**Problem.** A model paramagnetic centre has electron spin $S=1/2$, nuclear spin $I=3/2$ and $g=(2.00,\,2.10,\,2.30)$ along $x,y,z$. Its principal hyperfine values are $(60,\,90,\,300)$ MHz, and the hyperfine frame (A) is turned about the shared $y$ axis. The microwave frequency is 9500 MHz. Nuclear Zeeman and quadrupole terms are left out.

In a powder, the high-field feature of each hyperfine line $m$ comes from the direction near $x$ where its resonance field is greatest. An analyst treats these features as fields measured exactly along $x$ and uses the first-order formula

$$B_m=\frac{\nu-mK_x}{\mu_B g_x},$$

where $K_x$ is the hyperfine splitting with the field on $x$, and $\mu_B$ is the Bohr magneton divided by Planck's constant. This neglects two things: the maximum is displaced from $x$, which raises the field of the feature, and the second-order hyperfine energy lowers it.

1. At a tilt of 30°, which parameter is damaged by the displacement, $g_x$ or $K_x$?
2. Which pair of lines gives the safer $g_x$ at this tilt?
3. Fields are needed to 0.1 mT. For the line $m=+3/2$, at which tilts must each correction be made?

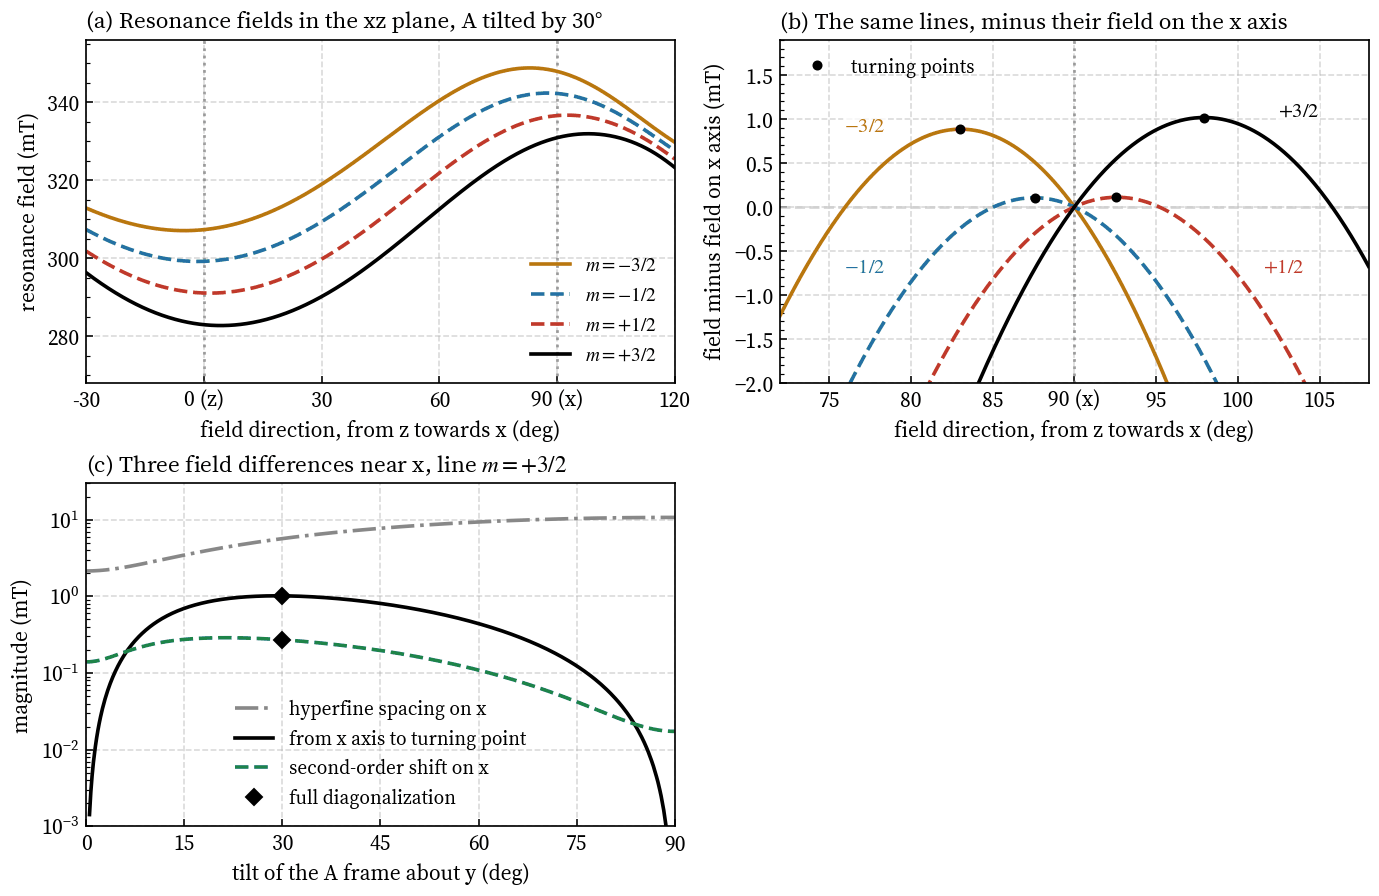

**Solution 1: the damage goes into $g_x$.** In panel (b), each black dot shows how far a feature lies above its own on-axis field. Read the heights of the two outer dots, on the orange and black curves. Both are positive, with a mean of about 0.95 mT, so the centre of the outer pair moves up by that amount. The centre lies near 340 mT, hence

$$\Delta g_x\approx-2.00\times\frac{0.95}{340}=-0.0056.$$

The splitting depends only on the *difference* between the two heights. That is about 0.13 mT, shared among three hyperfine spacings, or roughly 0.04 mT each. Compare this with the grey curve in panel (c) at 30°: the spacing changes by less than 1 per cent. An error of 1 mT in each line can therefore leave the splitting almost intact while spoiling the third decimal of $g$.

The second-order energy takes back part of the error. On the $x$ axis it lowers the two outer lines by 0.27 and 0.26 mT, which contributes about $+0.0016$ to the apparent $g_x$. The net result is close to 1.996.

**Solution 2: at 30°, use the inner pair.** At the $x$ axis $g$ is stationary, so the slopes with which the curves pass through the common point in panel (b) come from the hyperfine term alone. They are proportional to $m$. The downward curvature comes mainly from the anisotropy of $g$ and is similar for all four lines. For a parabola with slope $s$ and curvature $-c$, the maximum lies at a distance $s/c$ and a height $s^2/(2c)$. Going from $|m|=1/2$ to $3/2$ should therefore triple the angle and multiply the height by nine.

The dots bear this out: about 2.5° against 7° to 8°, and about 0.1 mT against about 1 mT. For the inner pair, the displacement changes $g_x$ by only about $-0.0006$.

At this tilt there is a further gain. Second order lowers the inner lines by about 0.1 mT as well, so the two errors nearly cancel. Full diagonalization puts the inner features at 336.549 and 342.227 mT. Their mean, 339.388 mT, gives

$$g_x=\frac{9500}{13.99624\times339.388}=2.000.$$

The choice of pair depends on which error dominates. At 30° it is the displacement, which favours small $|m|$. With the axes aligned at 0° there is no displacement, and second order decides. Its shift is then nearly proportional to $I(I+1)-m^2$: 0.14 mT for the outer lines, where the green curve starts, but about 0.3 mT for the inner ones. There the outer pair is safer.

**Solution 3: four ranges of tilt.** In panel (c), follow the horizontal gridline at $10^{-1}$ mT. Wherever a curve lies above it, that correction is needed for $m=+3/2$.

| Tilt | Displacement (black) | Second order (green) |
|---|---|---|
| below about 4° | negligible | needed |
| about 4° to just above 60° | needed | needed |
| from there to about 76° | needed | negligible |
| above about 76° | negligible | negligible |

The black curve vanishes at both ends because the axes coincide at 0° and again, with two hyperfine values exchanged, at 90°. It is lopsided because the slope in panel (b) contains $1/K_x$: a small on-axis splitting is easily changed by turning the field, and the grey curve shows $K_x$ growing with tilt.

Now find the two places where black and green cross. Since the corrections have opposite signs, the feature there sits at the first-order on-axis field, although its direction is off the axis and second order is present. Between the crossings the feature lies too high in field; outside them it lies too low. At the left crossing, two errors of about 0.2 mT cancel; at the right one, both are only about 0.02 mT and would not matter anyway.

The diamonds show that full diagonalization supports both curves at 30°. At other tilts, the limits in the table rest on the perturbation formulas.